Dear Clara,

For your rotating compensators, I call a speed ratio admissible when every Fourier term of the detector signal has its own harmonic. Here is the criterion, worked through for your 5:3 instrument at one pixel of the CCD spectrometer.

## Problem

The light passes a fixed polarizer, compensator 1, the sample, compensator 2 and a fixed analyzer. The compensators turn uniformly, with azimuths $C_1=p\omega t$ and $C_2=q\omega t$, where $p:q=5:3$ and $\omega/2\pi=$ 2 Hz. Polarizer and analyzer are ideal, with axes at azimuth zero. The compensators are pure linear retarders, with assumed retardances $\delta_1=$ 90° and $\delta_2=$ 120° at this pixel's wavelength. Lamp and sample are steady, the detector is linear, and the dark signal has been subtracted.

The CCD takes $N=$ 36 equally spaced frames per optical period $T=\pi/\omega$. Each exposure lasts $\tau=$ 5 ms and is centred on $t_n=nT/N$, with $n=0,\dots,N-1$. With $\theta_n=2\omega t_n$ and frame signals $s_n$ in counts, the readings are

$$R_0=\frac1N\sum_n s_n,\qquad R_k=\frac2N\sum_n s_n\cos k\theta_n .$$

The made-up cosine readings for a model film on a wafer are listed below. All sine readings, formed with $\sin k\theta_n$, are zero.

| $k$ | $R_k$ (counts) | $k$ | $R_k$ (counts) |
|---|---|---|---|
| 0 | 27000 | 7 | 5366 |
| 1 | 9594 | 8 | 7968 |
| 2 | −8292 | 10 | −6548 |
| 3 | 0 | 11 | −8854 |
| 4 | 10984 | 13 | −4946 |
| 5 | 0 | 16 | 3275 |
| 6 | −2929 | | |

(a) Which reduced ratios $p:q$ are admissible? (b) Do the terms determine all 16 Mueller elements? (c) Find the Mueller matrix, normalized to $M_{11}$.

## Solution

**(a) The speed ratio.** A rotating retarder next to a fixed polarizer contributes terms in $0$, $2C$ and $4C$. The signal therefore contains the complex exponentials $e^{iK\theta}$, with $\theta=2\omega t$ and

$$K=mp+nq,\qquad m,n\in\{-2,-1,0,1,2\}.$$

These are 25 signed harmonics. In real form they are one constant and 12 cosine–sine pairs, again 25 coefficients.

Suppose two different pairs $(m,n)$ and $(m',n')$ give the same $K$. Then $(m-m')p=(n'-n)q$. Since $p$ and $q$ are positive and coprime, $m-m'$ is a nonzero multiple of $q$ and $n'-n$ a nonzero multiple of $p$. Both differences have magnitude at most 4, so a coincidence requires $p\le4$ and $q\le4$.

Conversely, if both are at most 4, the pairs $(-2,2)$ and $(-2+q,\,2-p)$ are both allowed and give the same $K$. Hence

$$\boxed{\text{all 25 terms are separate}\iff\max(p,q)\ge5.}$$

Both 5:1 and 5:3 qualify. The ratio 4:3 does not: $(-2,2)$ and $(1,-2)$ both give $K=-2$. For 5:3 the nonzero harmonics are

$$|K|=1,2,3,4,5,6,7,8,10,11,13,16.$$

**(b) From harmonics to Mueller elements.** I use Stokes vectors $(S_0,S_1,S_2,S_3)^T$ and the retarder matrix $\mathcal R^T\mathcal K\mathcal R$, with

$$\mathcal R=\begin{pmatrix}1&0&0&0\\0&\cos2C&\sin2C&0\\0&-\sin2C&\cos2C&0\\0&0&0&1\end{pmatrix},\quad
\mathcal K=\begin{pmatrix}1&0&0&0\\0&1&0&0\\0&0&\cos\delta&\sin\delta\\0&0&-\sin\delta&\cos\delta\end{pmatrix}.$$

Write $\kappa_i=\cos^2(\delta_i/2)$, $\lambda_i=\sin^2(\delta_i/2)$ and $\sigma_i=\sin\delta_i$. Acting on $(1,1,0,0)^T$, compensator 1 gives the sample the Stokes vector

$$g=(1,\ \kappa_1+\lambda_1\cos4C_1,\ \lambda_1\sin4C_1,\ \sigma_1\sin2C_1)^T.$$

On the detector side, the row $(1,1,0,0)$ times the matrix of compensator 2 gives

$$a=(1,\ \kappa_2+\lambda_2\cos4C_2,\ \lambda_2\sin4C_2,\ -\sigma_2\sin2C_2).$$

The signal is $G\,aMg$, where $G$ is a scale in counts. Insert $2C_1=5\theta$ and $2C_2=3\theta$, and turn products into sums. With $A_k$ and $B_k$ the coefficients of $\cos k\theta$ and $\sin k\theta$, the cosine part is

$$\begin{aligned}
A_0&=G(M_{11}+\kappa_1M_{12}+\kappa_2M_{21}+\kappa_1\kappa_2M_{22}),\\
A_{10}&=G\lambda_1(M_{12}+\kappa_2M_{22}),\qquad A_6=G\lambda_2(M_{21}+\kappa_1M_{22}),\\
A_4&=\tfrac12G\lambda_1\lambda_2(M_{22}+M_{33}),\qquad A_{16}=\tfrac12G\lambda_1\lambda_2(M_{22}-M_{33}),\\
A_1&=-A_{11}=\tfrac12G\lambda_2\sigma_1M_{34},\qquad A_{13}=-A_7=\tfrac12G\lambda_1\sigma_2M_{43},\\
A_8&=-A_2=\tfrac12G\sigma_1\sigma_2M_{44},\qquad A_3=A_5=0,
\end{aligned}$$

and the sine part is

$$\begin{aligned}
B_4&=\tfrac12G\lambda_1\lambda_2(M_{23}-M_{32}),\qquad B_{16}=\tfrac12G\lambda_1\lambda_2(M_{23}+M_{32}),\\
B_{10}&=G\lambda_1(M_{13}+\kappa_2M_{23}),\qquad B_6=G\lambda_2(M_{31}+\kappa_1M_{32}),\\
B_{11}&=-B_1=\tfrac12G\lambda_2\sigma_1M_{24},\qquad B_7=-B_{13}=\tfrac12G\lambda_1\sigma_2M_{42},\\
B_5&=G\sigma_1(M_{14}+\kappa_2M_{24}),\qquad B_3=-G\sigma_2(M_{41}+\kappa_1M_{42}),\qquad B_2=B_8=0.
\end{aligned}$$

If $\sigma_1\sigma_2\ne0$, then $\lambda_1\lambda_2\ne0$ too, and these equations can be solved for all 16 products $GM_{ij}$. The 25 coefficients thus overdetermine them. The nine surplus conditions are four vanishing coefficients and five pairs of opposite sign. The common scale $G$ drops out on division by $GM_{11}$.

**(c) The CCD readings.** The optical period is $T=$ 250 ms and the frame spacing is $T/N=$ 6.94 ms, so the exposures do not overlap. The highest harmonic is 16. Sums and differences of two harmonics thus have magnitude at most 32, which is below $N$, and the frame sums separate all terms.

Each exposure averages the signal over $\tau$:

$$\frac1\tau\int_{t_n-\tau/2}^{t_n+\tau/2}\cos(2k\omega t)\,dt=D_k\cos k\theta_n,\qquad D_k=\frac{\sin(k\omega\tau)}{k\omega\tau}.$$

Sine terms acquire the same factor. With $D_0=1$, we have $A_k=R_k/D_k$. Here $\omega\tau=$ 0.06283, which gives:

| $k$ | $D_k$ | $A_k$ (counts) |
|---|---|---|
| 1 | 0.9993 | 9600.3 |
| 2 | 0.9974 | -8313.9 |
| 4 | 0.9895 | 11100.5 |
| 6 | 0.9765 | -2999.5 |
| 7 | 0.9681 | 5543.0 |
| 8 | 0.9584 | 8313.7 |
| 10 | 0.9355 | -6999.5 |
| 11 | 0.9223 | -9600.3 |
| 13 | 0.8925 | -5542.0 |
| 16 | 0.8399 | 3899.4 |

The surplus conditions check the exposure correction. The magnitudes of $R_1$ and $R_{11}$ differ by 740 counts. After correction, each of the pairs $(1,11)$, $(2,8)$ and $(7,13)$ cancels to within 2 counts.

Would the pairs also cancel if the correction used a different exposure time? The plot shows the three sums $A_1+A_{11}$, $A_2+A_8$ and $A_7+A_{13}$ against the $\tau$ inserted in $D_k$, with the readings $R_k$ and $\omega/2\pi=$ 2 Hz held fixed. All three curves cross zero close to the actual exposure of 5 ms, and nowhere else in the plotted range.

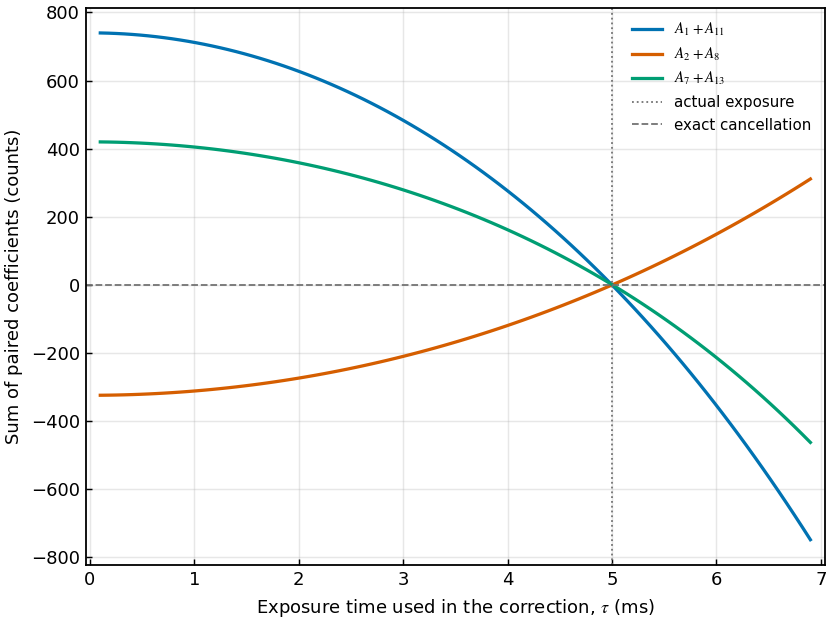

Now solve in this order, averaging the two values that each pair supplies:

$$\begin{aligned}
GM_{22}&=\frac{A_4+A_{16}}{\lambda_1\lambda_2},\qquad GM_{33}=\frac{A_4-A_{16}}{\lambda_1\lambda_2},\\
GM_{12}&=\frac{A_{10}}{\lambda_1}-\kappa_2GM_{22},\qquad GM_{21}=\frac{A_6}{\lambda_2}-\kappa_1GM_{22},\\
GM_{11}&=A_0-\kappa_1GM_{12}-\kappa_2GM_{21}-\kappa_1\kappa_2GM_{22},\\
GM_{34}&=\frac{A_1-A_{11}}{\lambda_2\sigma_1},\qquad GM_{43}=\frac{A_{13}-A_7}{\lambda_1\sigma_2},\qquad GM_{44}=\frac{A_8-A_2}{\sigma_1\sigma_2}.
\end{aligned}$$

The first two lines give $GM_{22}=$ 40000 counts and $GM_{12}=$ -23999 counts; the third gives $GM_{11}=$ 39999 counts. The zero sine readings make the other eight elements zero. Division by $GM_{11}$ cancels the counts and leaves the dimensionless matrix $M_{ij}/M_{11}$:

| | $j=1$ | $j=2$ | $j=3$ | $j=4$ |
|---|---|---|---|---|
| $i=1$ | 1 | -0.600 | 0 | 0 |
| $i=2$ | -0.600 | 1.000 | 0 | 0 |
| $i=3$ | 0 | 0 | 0.480 | 0.640 |
| $i=4$ | 0 | 0 | -0.640 | 0.480 |

Henrik